\section*{Cavity radiation: scaling, limits and crossovers}

\textbf{Student.} I want the spectrum from dimensions. In an evacuated cavity at temperature $T$, let $u_\nu$ be the energy per volume and per frequency interval. I have $\nu$, $c$ and $kT$ to build it from. Why bring in $h$?

\textbf{Lecturer.} Your four quantities form one dimensionless group, so $u_\nu=C\nu^2kT/c^3$ with a constant $C$. Its integral over $\nu$ diverges. With $h$ there is a second group, $x$:
\begin{equation}
u_\nu=\frac{\nu^2kT}{c^3}\,F(x),\qquad x=\frac{h\nu}{kT}. \label{dim}
\end{equation}
Substituting $\nu=xkT/h$ in the integral gives
\begin{equation}
u=\int_0^\infty u_\nu\,d\nu=\frac{(kT)^4}{(hc)^3}\int_0^\infty x^2F(x)\,dx .
\end{equation}
If the last integral converges, $u\propto T^4$. Dimensions leave $F$ open; mode counting and statistics fix it.

\textbf{Student.} The cavity also has a size. You left that out of the list.

\textbf{Lecturer.} Then let us find when it matters. Take a cube of edge $L$ and volume $V=L^3$ with perfectly conducting walls. Its modes have $\nu=cR/2L$, where $R^2=n_1^2+n_2^2+n_3^2$ and the $n_i$ are non-negative integers. There are two polarisations if all $n_i$ are positive, one if exactly one $n_i$ is zero, and none otherwise. Give each mode the weight $e^{-aR^2}$ and set $\theta=\sum_{n=-\infty}^{\infty}e^{-an^2}$. With $q=(\theta-1)/2$,
\begin{equation}
\sum_{\rm modes}e^{-aR^2}=2q^3+3q^2=\frac{\theta^3-3\theta+2}{4}.
\end{equation}
For small $a$, Poisson summation gives $\theta=\sqrt{\pi/a}$ up to relative terms of order $e^{-\pi^2/a}$. A smooth density $\pi R^2-3/2$ in $R$, with an added weight $1/2$ at $R=0$, reproduces the resulting sum. Since $dR=2L\,d\nu/c$, the smoothed mode density is
\begin{equation}
g(\nu)=\frac{8\pi V\nu^2}{c^3}\left[1-\frac{3}{8\pi}\left(\frac{\lambda}{L}\right)^2\right],\qquad \lambda=\frac{c}{\nu}. \label{modes}
\end{equation}
For an assumed edge of 1 mm and $\lambda=$ 650 nm, the bracket lies below 1 by 50.4 parts in $10^9$. In the opposite regime the lowest mode has $R=\sqrt2$, so there is no mode with $\lambda>\sqrt2\,L$. The crossover is at $\lambda$ of order $L$. From here on I take $L\gg\lambda$ and keep the leading term.

\textbf{Student.} And the energy per mode?

\textbf{Lecturer.} Measure it from the ground state, which leaves out the zero-point energy. A mode with $n$ photons has energy $nh\nu$ and weight $e^{-nx}$. The geometric sums give the mean energy $h\nu/(e^x-1)$, hence
\begin{equation}
u_\nu=\frac{8\pi h\nu^3}{c^3}\frac{1}{e^x-1},\qquad
u_\lambda=u_\nu\left|\frac{d\nu}{d\lambda}\right|=\frac{8\pi hc}{\lambda^5}\frac{1}{e^x-1}. \label{planck}
\end{equation}
This is Planck's law. In (\ref{dim}) it means $F=8\pi x/(e^x-1)$, and the integral of $x^2F$ is $8\pi^5/15$.

\textbf{Student.} So I have three knobs, $\nu$, $\lambda$ and $T$, and six limits to learn.

\textbf{Lecturer.} Two. Low frequency, long wavelength and high temperature all mean $x\to0$; their opposites mean $x\to\infty$. For small $x$,
\begin{equation}
u_\nu=\frac{8\pi\nu^2}{c^3}\left(kT-\frac{h\nu}{2}+\frac{(h\nu)^2}{12kT}+\cdots\right).
\end{equation}
The first term is the Rayleigh--Jeans form $u^{\rm RJ}$. For large $x$, dropping the 1 beside $e^x$ gives the Wien form $u^{\rm W}=(8\pi h\nu^3/c^3)e^{-x}$. Relative to Planck's law,
\begin{equation}
\frac{u^{\rm RJ}}{u_\nu}-1=\frac{e^x-1}{x}-1=\frac{x}{2}+\frac{x^2}{6}+\cdots,\qquad
\frac{u^{\rm W}}{u_\nu}-1=-e^{-x}. \label{errors}
\end{equation}
The second expression holds at every $x>0$. The conversion factor $c/\lambda^2$ cancels, so both errors are the same for $u_\lambda$.

\textbf{Student.} Let me test that at 2800 K and 650 nm. There $x=$ 7.91. Is Rayleigh--Jeans then too high by $x/2$, that is, by a factor of 4.95?

\textbf{Lecturer.} No, because $x/2$ is the leading term for $x\ll1$. The full ratio $(e^x-1)/x$ gives a factor of 343. The Wien form is too low by 0.0369 \%.

\textbf{Student.} Can I put the crossover where the two approximate curves intersect?

\textbf{Lecturer.} They do not intersect. Their ratio $u^{\rm W}/u^{\rm RJ}=xe^{-x}$ has its maximum $1/e$ at $x=1$. Use equal error sizes instead:
\begin{equation}
\frac{e^x-1}{x}-1=e^{-x}.
\end{equation}
The left side rises with $x$ and the right side falls, so there is one root. At that root each form is off by 47.9 \%. For a stricter criterion, demand a relative error of 0.01. The Wien form meets it for $x$ above $\ln(1/\delta)$, with $\delta$ the tolerance; Rayleigh--Jeans meets it below a root close to $2\delta$. In the table, $\lambda$ belongs to 2800 K and $T$ to 650 nm, both for the ideal cavity.

The Rayleigh--Jeans error rises with $x$ and the Wien error falls, so the curves cross once, at $x=$ 0.737; between $x=$ 0.0199 and $x=$ 4.61 both lie above the tolerance 0.01. Plotted are the magnitudes of the relative errors in (\ref{errors}), which depend on $x$ alone, so no separate choice of $T$ or $\lambda$ is needed.

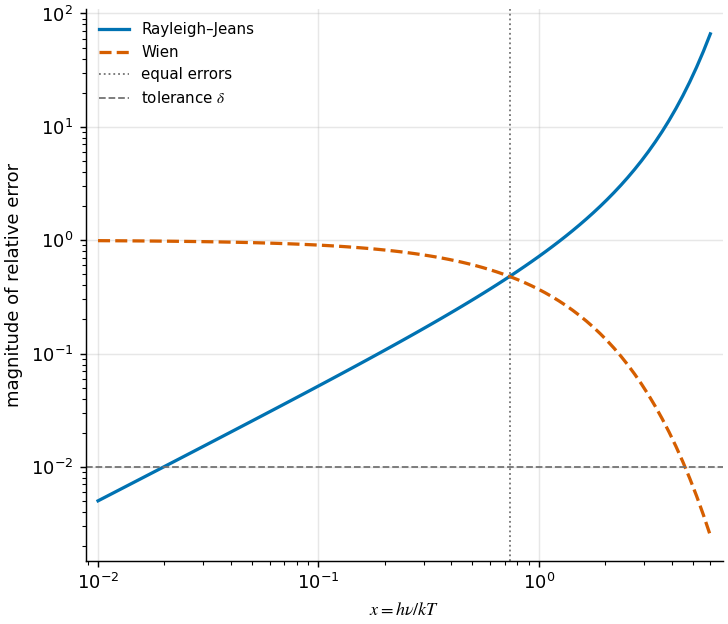

\begin{center}
\begin{tabular}{lccc}
Boundary & $x$ & $\lambda$ ($\mu$m) & $T$ ($10^3$ K)\\
\hline
Wien error 0.01 & 4.61 & 1.12 & 4.81\\
Equal errors & 0.737 & 6.97 & 30.0\\
Rayleigh--Jeans error 0.01 & 0.0199 & 259 & 1110
\end{tabular}
\end{center}

\textbf{Student.} Why not simply use the peak as the boundary?

\textbf{Lecturer.} Which peak? Differentiate (\ref{planck}) and define one slope function:
\begin{equation}
s(x)=\left(\frac{\partial\ln u_\nu}{\partial\ln T}\right)_\nu=\frac{x}{1-e^{-x}},\qquad
\frac{\partial\ln u_\nu}{\partial\ln\nu}=3-s,\qquad
\frac{\partial\ln u_\lambda}{\partial\ln\lambda}=s-5. \label{slope}
\end{equation}
The last two derivatives are at fixed $T$. The peak of $u_\nu$ has $s=3$, at $x=$ 2.82; that of $u_\lambda$ has $s=5$, at $x=$ 4.97. They are different points of the same radiation. At 2800 K the wavelength peak lies at 1030 nm, so 650 nm is on its short-wavelength side.

The function $s$ also gives the temperature scaling. It tends to $1+x/2$ for small $x$ and to $x(1+e^{-x})$ for large $x$. Here $s=$ 7.91, so a small relative change of $T$ changes the spectral energy density by that multiple.

\textbf{Student.} But a tungsten strip is not a cavity.

\textbf{Lecturer.} Cavity radiation is isotropic, so its spectral radiance is $L_\lambda=cu_\lambda/4\pi$. At our point this is 379 W m$^{-2}$ sr$^{-1}$ nm$^{-1}$. Model the strip as opaque, at uniform temperature, with an assumed emissivity $\varepsilon=$ 0.4 at this wavelength and viewing direction. By Kirchhoff's law it emits $\varepsilon L_\lambda$, or 151 in the same units.

Let $T_r$ be the temperature of a black body with that radiance, and let $x_r=h\nu/kT_r$. Equating the radiances gives
\begin{equation}
x_r=\ln\left(1+\frac{e^x-1}{\varepsilon}\right)
=x-\ln\varepsilon+\ln\left[1-(1-\varepsilon)e^{-x}\right]. \label{radiance}
\end{equation}

\textbf{Student.} Then give me its limits too.

\textbf{Lecturer.} For large $x$ the last logarithm is $-(1-\varepsilon)e^{-x}$ to leading order. For $x\ll\varepsilon$, expansion of $T_r/T=x/x_r$ gives
\begin{equation}
T_r=\varepsilon T+(1-\varepsilon)\frac{h\nu}{2k}+\cdots .
\end{equation}
For $\varepsilon$ near 1 at fixed $x$, $T_r/T=1-(1-\varepsilon)/s(x)$ to first order in $1-\varepsilon$. For $\varepsilon\to0$ at fixed $x$, $x_r$ grows as $\ln(1/\varepsilon)$, so $T_r$ falls logarithmically.

For the model strip, (\ref{radiance}) gives $T_r=$ 2509 K. Keeping just $x-\ln\varepsilon$ lowers this by 0.063 K, so at this point the Wien form carries the radiance temperature to within that difference.